HOW FAST DOES A PIT RIM MOVE UNDER ION EROSION?

1. Premises and scales

A parallel ion beam travels straight down onto a surface of height h(x,t), uniform along the third direction. J is the ion flux through a plane normal to the beam, n the atomic density of the target, p = ∂h/∂x the slope, and Y(p) the number of atoms removed per ion. Redeposition and reflected ions are left out. The facets are treated as so long that no other edge reaches the region considered.

A horizontal strip of width dx receives J dx ions per unit time and unit length, whatever its tilt. It loses J Y dx atoms, so

∂h/∂t = −(J/n) Y(p).

Pause: which combination of J and n has the dimension of a speed?

J is a number per area and time, n a number per volume, so it is J/n. Slopes and yields are pure numbers. J and n form no other speed, so an edge between two endless facets has a speed J/n times a function of slopes and yields.

Let slope p1 lie to the left of the edge and p2 to its right. The two planes meet at x = s(t). Equal heights there at all times require

p1 ds/dt − (J/n)Y(p1) = p2 ds/dt − (J/n)Y(p2),

and therefore

u = ds/dt = (J/n) [Y(p2) − Y(p1)]/(p2 − p1).

This is J/n times the slope of the chord on the graph of Y.

2. Does the edge stay sharp?

Add a weak smoothing term D ∂²h/∂x² with D > 0 to the height equation. Differentiating it in x gives

∂p/∂t + (J/n) ∂Y/∂x = D ∂²p/∂x².

Pause: what does a steady profile p(x − ut) demand of the graph?

One integration, with p → p1 on the left, gives

D dp/dx = (J/n) [Y(p) − chord(p)],

where chord(p) is the straight line through the two end points. A profile running from p1 to p2 exists if the bracket has the sign of p2 − p1 everywhere between them:

• p2 > p1: the graph must lie above the chord.
• p2 < p1: the graph must lie below the chord.

Since dx is proportional to D, the profile shrinks to a sharp edge as D → 0.

3. The pit and a model yield

Put the pit on the left and the flat plateau on the right. Then p1 = S > 0 on the wall and p2 = 0 on the plateau. Positive u widens the pit, and a sharp rim needs the graph below the chord.

For silicon under 1 keV Ar⁺, take a model target with the assumed yield law

Y = Y0 φ(s), φ(s) = (1 + κs²)/(1 + s⁴), s = p/k.

Here Y0 is the yield at normal incidence, k a slope scale and κ > 0 the strength of the initial rise. The ion energy enters through these three parameters. From here on s denotes scaled slope; for the wall, s = S/k. The chord speed becomes

u = V0 G(s), V0 = J Y0/(n k), G(s) = (φ − 1)/s = (κs − s³)/(1 + s⁴).

At D = 0 the parameters J, Y0 and 1/n multiply every speed. They have no crossover and no correction terms. What remains is s and κ. At fixed S and κ, large k means small s, and small k means large s.

4. Shallow and steep walls

For small s, expansion gives

G = κs − s³ + …, so u = V0 κs (1 − s²/κ + …).

A shallow rim moves outward at a speed proportional to its slope.

Pause: for large s the same formula gives G = −1/s + κ/s³ + …. Does a steep rim then move inward?

Test the chord first. Differentiation gives

G′(s) = (κ − 3s² − 3κs⁴ + s⁶)/(1 + s⁴)².

With z = s², the zeros obey κ = (3z − z³)/(1 − 3z²), which is the formula for the tangent of a triple angle. The smallest positive zero is

s* = √z*, z* = tan[(arctan κ)/3].

G rises from 0 up to s*. It then falls to a negative minimum at the second positive zero and climbs back towards 0 from below. So G(s*) is its greatest value.

If s ≤ s*, every smaller slope σ has G(σ) < G(s). Hence φ(σ) = 1 + σG(σ) lies below the chord, and the rim is sharp. If s > s*, the graph at s* lies above the chord, and the single edge fails. The crossover slope is k s*, and there the rim speed is greatest.

5. What replaces the failed edge?

The second derivative is

φ″ = 2(κ − 6z − 12κz² + 10z³ + 3κz⁴)/(1 + z²)³.

Its polynomial has two sign changes, so it has at most two positive zeros. It is positive at z = 0, equals −128κ/25 at z² = 3/5, and is positive for large z. There are thus two zeros: the graph is convex, then concave, then convex again. Call the second inflection si. Since s* is a simple maximum of G and φ″ = sG″ there, s* lies in the concave part.

Where the surface is smooth and D = 0, slope s travels at V0 φ′(s). In the concave part this signed velocity, counted positive outward, falls with steepness. Steeper slopes lie to the left, so the slopes spread into a fan.

Pause: how many edges does a wall steeper than si produce?

Draw the tangent at r, with s* ≤ r ≤ si, and measure its height above the wall's point on the graph:

T(r) = φ(r) + φ′(r)(s − r) − φ(s).

T(s*) = s[G(s*) − G(s)] is positive. T(si) is negative, because the graph is convex beyond si. Also dT/dr = φ″(r)(s − r) < 0 between them. So T has one zero r, and the chord from r to s touches the graph at r. The graph lies below this chord: up to si because it is concave, beyond si because it is convex. The chord therefore carries a second sharp edge.

Three regimes follow:

• s ≤ s*: one sharp rim with speed V0 G(s).
• s* < s ≤ si: an upper edge with speed V0 G(s*), then a fan that reaches the wall slope.
• s > si: the upper edge, a fan from s* to r, and a lower edge with speed V0 φ′(r).

Just above s*, the spread of speeds in the fan is V0 |φ″(s*)| (s − s*) to first order: the fan opens continuously.

The upper edge has the same speed for every s ≥ s*. The failed chord formula still has a meaning: it gives the speed of the virtual corner where the extended plateau and the extended wall plane meet.

6. The lower edge of a very steep wall

Pause: where does r go as s → ∞?

The chord flattens, so r approaches the peak of φ. Setting φ′ = 0 gives

sm² = [√(1 + κ²) − 1]/κ, φm = [1 + √(1 + κ²)]/2.

Since φ′(r) is of order 1/s, r − sm is of order 1/s and φ(r) differs from φm at order 1/s². The chord slope then gives

ulow = −V0 (φm/s) [1 + sm/s + O(1/s²)].

This edge moves towards the pit, and its speed falls as the wall steepens.

7. Weak and strong rise of the yield

Expanding the triple-angle result for small κ gives

s* = √(κ/3) [1 − 4κ²/27 + …].

At the leading value of s*, G is stationary to leading order. The next terms of G, −κs⁵ + s⁷, then supply the correction:

G(s*) = [2κ^(3/2)/(3√3)] [1 − κ²/9 + …].

For large κ, use arctan κ = π/2 − 1/κ + …:

s* = 3^(−1/4) [1 − 2/(3√3 κ) + …],
G(s*) = (3^(3/4)/4) κ [1 − 1/(√3 κ) + …].

Pause: where do the two leading laws meet?

For the crossover slope they meet at κ = √3. For the greatest speed they meet at κ = 3^(9/2)/64 = 2.19.

8. Weak and strong smoothing

D and V0 form a length D/V0 and a time D/V0². With X = V0x/D and τ = V0²t/D, the slope equation becomes

∂s/∂τ + ∂φ/∂X = ∂²s/∂X².

Early times: set X = ξ√τ. The erosion term acquires the factor √τ, and at leading order −(ξ/2) ds/dξ = d²s/dξ². For a wall of scaled slope w,

s = (w/2) erfc(ξ/2).

The initial corner blurs as √(Dt). Write the first correction as √τ s1(ξ). It obeys

s1/2 − (ξ/2) ds1/dξ + dφ/dξ = d²s1/dξ².

Integration over all ξ gives ∫s1 dξ = φ(w) − 1. The blurred step is therefore displaced, on average, at the chord speed.

Late times: set X = ητ. The smoothing term acquires the factor 1/τ, and the sharp-edge picture of sections 4 to 6 is the leading order. For κ and w of order 1, the crossover lies at τ of order 1.

For a shallow rim the steady profile is explicit. With φ ≈ 1 + κs²,

ds/dX = −κs(w − s), s = w/[1 + exp(κwX)].

Its width in x is D/(V0κw), which is D divided by the leading rim speed.

9. Numbers for the steep pit

The given flux is 6 × 10¹⁵ cm⁻² s⁻¹, the wall angle 80° from the horizontal, and the erosion time 600 s. The assumed model parameters are n = 5 × 10²² cm⁻³, Y0 = 1, k = 2.5, κ = 4 and D = 5 nm²/s. The results belong to this model.

The speed scale is V0 = 0.480 nm/s. The wall has slope S = 5.67, or s = 2.27.

Pause: in which regime does this wall lie?

Boundary | slope | angle
Sharp rim ends (s*) | 1.72 | 59.8°
Lower edge appears (si) | 3.23 | 72.8°
Chord speed changes sign (s = √κ) | 5 | 78.7°

The wall is steeper than all three. The single-edge formula gives −0.0454 nm/s, an inward motion that belongs to the virtual corner. The surface itself splits:

• The upper edge moves outward at 0.951 nm/s and joins the plateau to slope 1.72.
• The fan spans slopes from 1.72 to 2.65.
• The lower edge moves at −0.653 nm/s, towards the pit. The two-term steep-wall law gives −0.753 nm/s.

After 600 s the upper edge has moved 571 nm outward, and the horizontal distance between the two edges is 962 nm. The smoothing scales are D/V0 = 10.4 nm and D/V0² = 21.7 s. The erosion time exceeds the latter by a factor 27.6, which places the pit on the late-time side.

Last prediction: the wall is made still steeper. What happens to the plateau's retreat?

Nothing changes at leading order in weak smoothing: the upper edge keeps the speed V0 G(s*), set by the tangent from the plateau's point on the yield graph.

How do the edge speeds depend on the wall angle? The plot gives them at D = 0, with V0 = 0.480 nm/s, k = 2.5 and κ = 4 held fixed. The curves coincide up to 59.8°; beyond it the upper edge keeps its speed, while the steep end of the fan turns inward, is fastest inward at 72.8°, where the lower edge appears, and then slows as the wall steepens.

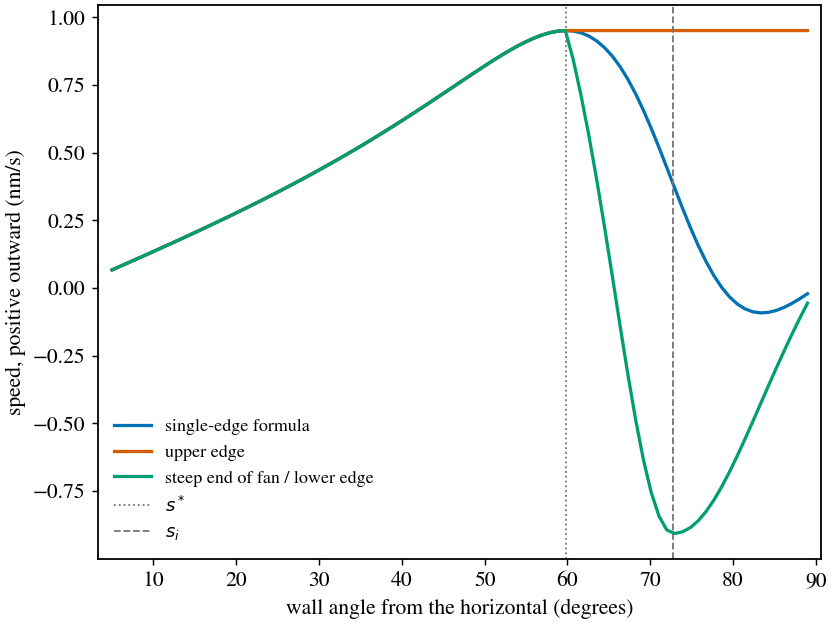

